Notes: what surface symmetry does to surface stress and surface stiffness, with Ni(111), (001) and (110)

1. Premises and conventions

I consider one flat face of a crystal at fixed temperature. Γ is its excess free energy per undeformed area, as a function of the homogeneous in-plane Green–Lagrange strain E_ij (i, j = x, y; z is the surface normal). Stress components with a z index vanish in the bulk, and the atoms relax at each strain. I take Γ to be single-valued and smooth near E = 0, and expand it to second order:

Γ = Γ₀ + f_ij E_ij + ½ K_ijkl E_ij E_kl (repeated indices summed).

This defines the surface stress f_ij and the surface stiffness K_ijkl at zero strain. Since E is symmetric, I take f_ij = f_ji and K_ijkl = K_jikl = K_ijlk. Since K multiplies a quadratic form, I also take K_ijkl = K_klij. With E₁ = E_xx, E₂ = E_yy and G = 2E_xy, the second-order part reads

Γ₂ = ½(K₁₁E₁² + K₂₂E₂² + 2K₁₂E₁E₂ + K₆₆G² + 2K₁₆E₁G + 2K₂₆E₂G).

So without symmetry I have 3 stress components and 6 stiffness constants.

2. What a symmetry operation demands

Let R be a rotation about z, or a mirror containing z, that maps the undeformed half-crystal onto itself, up to a translation along the surface. Let U be a homogeneous deformation with strain E. If I replace U by RURᵀ, the strain becomes RERᵀ. Because Rᵀ first maps the crystal onto itself, the new deformed crystal is the old one moved rigidly or mirrored, up to a translation. Its energy is the same, and its relaxed atoms are carried along. Hence

Γ(RERᵀ) = Γ(E) for every R in the surface point group.

For a magnetic metal I add the premise that Γ does not depend on the direction of the magnetisation.

3. Variables in which rotations are simple

I use a = E₁ + E₂ (real) and w = E₁ − E₂ + iG (complex). Multiplying out RERᵀ for a rotation by θ gives

a → a, w → e^(2iθ) w.

A mirror whose line in the surface is the x axis reverses G, so a → a and w → w*.

The general expansion in these variables is

Γ = Γ₀ + p a + Re(q*w) + ½A a² + ½B|w|² + a Re(c*w) + ½Re(d*w²),

with p, A, B real and q, c, d complex. That is 3 real numbers at first order and 6 at second, so nothing has been lost. Writing q = q_r + i q_i and so on, I compare coefficients:

f_xx = p + q_r, f_yy = p − q_r, f_xy = q_i
K₁₁ = A + B + 2c_r + d_r
K₂₂ = A + B − 2c_r + d_r
K₁₂ = A − B − d_r
K₆₆ = B − d_r
K₁₆ = c_i + d_i, K₂₆ = c_i − d_i

4. Rotations

Let the axis have order n, so θ = 2π/n. Scaling E separates the first order from the second, and varying a independently of w separates the a·w term from the rest. The terms in a, a² and |w|² are unchanged by the rotation. What remains must hold for all w:

Re[q*(e^(2iθ) − 1)w] = 0
Re[c*(e^(2iθ) − 1)w] = 0
Re[d*(e^(4iθ) − 1)w²] = 0

Both w and w² run over all complex numbers, so each prefactor must vanish.

n = 2: e^(2iθ) = 1 and e^(4iθ) = 1. No restriction follows.
n = 4: e^(2iθ) = −1 and e^(4iθ) = 1. So q = c = 0, while d survives.
n = 3 or 6: neither factor equals 1. So q = c = d = 0.

For n = 3, 4 or 6, q = 0 means f_xx = f_yy = p and f_xy = 0, that is f_ij = f δ_ij.

5. Mirrors

With x along the mirror line, Re(q*w*) = Re(qw). Invariance then requires q = q*, and in the same way c and d must be real. Therefore f_xy = K₁₆ = K₂₆ = 0: the principal axes of f lie along and across the mirror line, and its two principal values stay free. In C₂ᵥ (I name the point groups by their Schoenflies symbols) the second mirror is the product of the first with the twofold rotation, so it adds no condition.

6. The result

Each point group here is generated by its rotation and, where present, one mirror. The conditions above are therefore sufficient as well as necessary, and I can count what is left.

Group C₁ or C₂ (oblique): 3 stress components, 6 stiffness constants.
Group Cₛ or C₂ᵥ (rectangular): 2 principal stresses on fixed axes, 4 constants K₁₁, K₂₂, K₁₂, K₆₆.
Group C₄ᵥ: 1 stress, 3 constants K₁₁ = K₂₂, K₁₂, K₆₆.
Group C₄, without mirrors: 1 stress, 4 constants in given axes, since K₁₆ = −K₂₆ may be nonzero. Turning the axes by ψ multiplies d by e^(−4iψ), so ψ = (arg d)/4 makes d real and leaves 3 constants plus that angle.
Groups C₃, C₃ᵥ, C₆, C₆ᵥ: 1 stress, 2 constants, with K₁₁ = K₂₂ and K₆₆ = ½(K₁₁ − K₁₂). The in-plane stiffness is isotropic.

I check the count with characters. On the three strain variables a rotation has trace χ = 1 + 2cos 2θ and a mirror has χ = 1. The number of invariant quadratic forms is the group average of ½[χ(g)² + χ(g²)]. This quantity is 6 for the identity and the half turn, 2 for a quarter turn, 0 for a third of a turn and 2 for a mirror. So:

C₃ᵥ: (6 + 2·0 + 3·2)/6 = 2
C₄ᵥ: (2·6 + 2·2 + 4·2)/8 = 3
C₂ᵥ: (2·6 + 2·2)/4 = 4

7. The three fcc faces

I assume bulk-terminated faces whose relaxation keeps the point group. About a surface atom, the cubic operations are the signed permutations of the coordinates. Those that fix the outward normal map the half-crystal onto itself.

(111): the six permutations without sign changes, which form C₃ᵥ.
(001): the eight signed permutations of the first two coordinates, which form C₄ᵥ.
(110): exchange of the first two coordinates, reversal of the third, their product and the identity, which form C₂ᵥ. The mirror lines are [001] and [1-10].

So Ni(111) has 1 stress and 2 stiffness constants, Ni(001) has 1 and 3, and Ni(110) has 2 and 4.

8. Numerical illustration: a model surface sheet on Ni

The bulk constants are C₁₁ = 248.1 GPa, C₁₂ = 154.9 GPa and C₄₄ = 124.2 GPa (room temperature, listed by Blaschke). The sheet is a model. I assume a thickness t = 0.2 nm, elastic constants lower than the bulk ones by a fraction β = 0.2, and natural in-plane lengths shorter than the bulk ones by a fraction m = 0.02. The resulting f and K belong to this model.

Let Q be the in-plane stiffness of bulk Ni with the z stresses zero. Taking the sheet energy minus that of the same thickness of bulk,

Γ = Γ₀′ + ½t[(1 − β)(E + mδ):Q:(E + mδ) − E:Q:E],

where Γ₀′ is independent of E. Expanding gives

f_ij = (1 − β) t m Q_ijkk, K_ijkl = −β t Q_ijkl.

To get Q, I note that with zero z stresses the in-plane strain follows from the in-plane stress through the in-plane compliances alone, and Q is their inverse. The cubic compliances are

s₁₁ = ⅓[2/(C₁₁ − C₁₂) + 1/(C₁₁ + 2C₁₂)]
s₁₂ = ⅓[1/(C₁₁ + 2C₁₂) − 1/(C₁₁ − C₁₂)]
s₄₄ = 1/C₄₄, J = s₁₁ − s₁₂ − ½s₄₄

For in-plane unit vectors x and y, with X = Σx_p⁴, Y = Σy_p⁴ and Z = Σx_p²y_p² over the cube axes p, the in-plane compliances are

S₁₁ = s₁₁ − J(1 − X), S₂₂ = s₁₁ − J(1 − Y), S₁₂ = s₁₂ + JZ, S₆₆ = s₄₄ + 4JZ.

The shear couplings vanish, because Σx_p³y_p = Σx_p y_p³ = 0 for the axes below. With D = S₁₁S₂₂ − S₁₂²,

Q₁₁ = S₂₂/D, Q₂₂ = S₁₁/D, Q₁₂ = −S₁₂/D, Q₆₆ = 1/S₆₆.

The axes and sums are:

(111): x = [1-10], y = [11-2]; X = Y = 1/2, Z = 1/6
(001): x = [100], y = [010]; X = Y = 1, Z = 0
(110): x = [1-10], y = [001]; X = 1/2, Y = 1, Z = 0

Results, all in N/m:

(111): f = 1.26; K₁₁ = K₂₂ = −11.1, K₁₂ = −4.69, K₆₆ = −3.19
(001): f = 0.671; K₁₁ = K₂₂ = −6.06, K₁₂ = −2.33, K₆₆ = −4.97
(110): f_xx = 1.36, f_yy = 0.936; K₁₁ = −12.3, K₂₂ = −6.98, K₁₂ = −4.73, K₆₆ = −4.97

The ratio 2K₆₆/(K₁₁ − K₁₂) is 1 on (111), as the threefold axis demands. On (001) it is 2.67, so the third constant is independent there. On (110) the same isotropic shortening m gives two different principal stresses, the larger along [1-10].

The three faces are compared by their stiffness K₁₁(ψ) against a stretch along the direction at angle ψ from the x axis given above, for the model sheet with t = 0.2 nm and β = 0.2. On (111) it is the same in every direction, on (001) it repeats after each quarter turn, and on (110) only after each half turn.

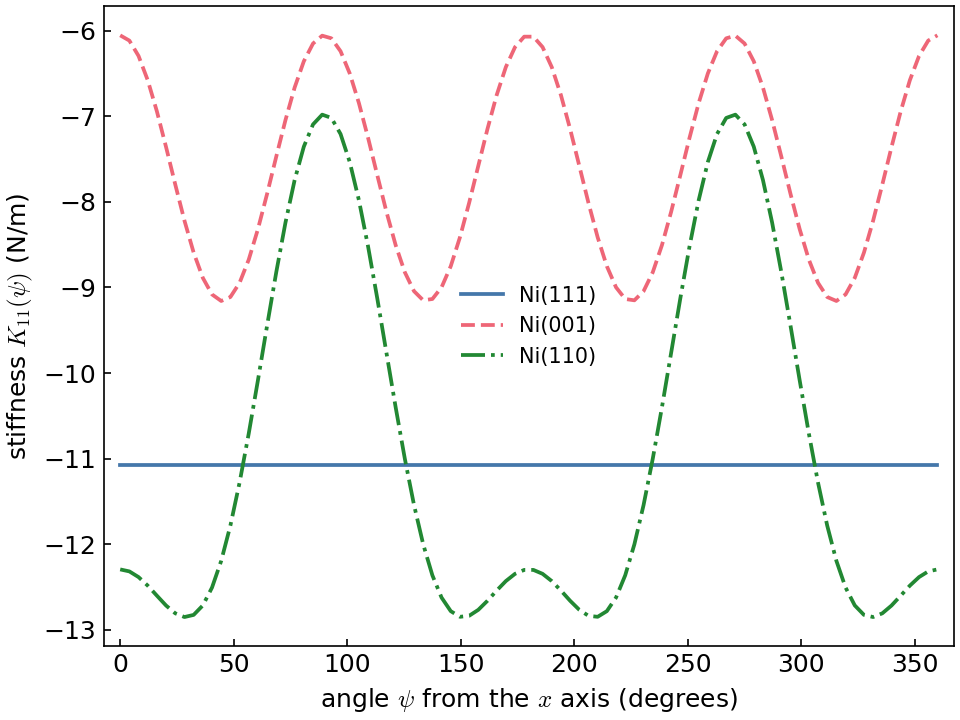

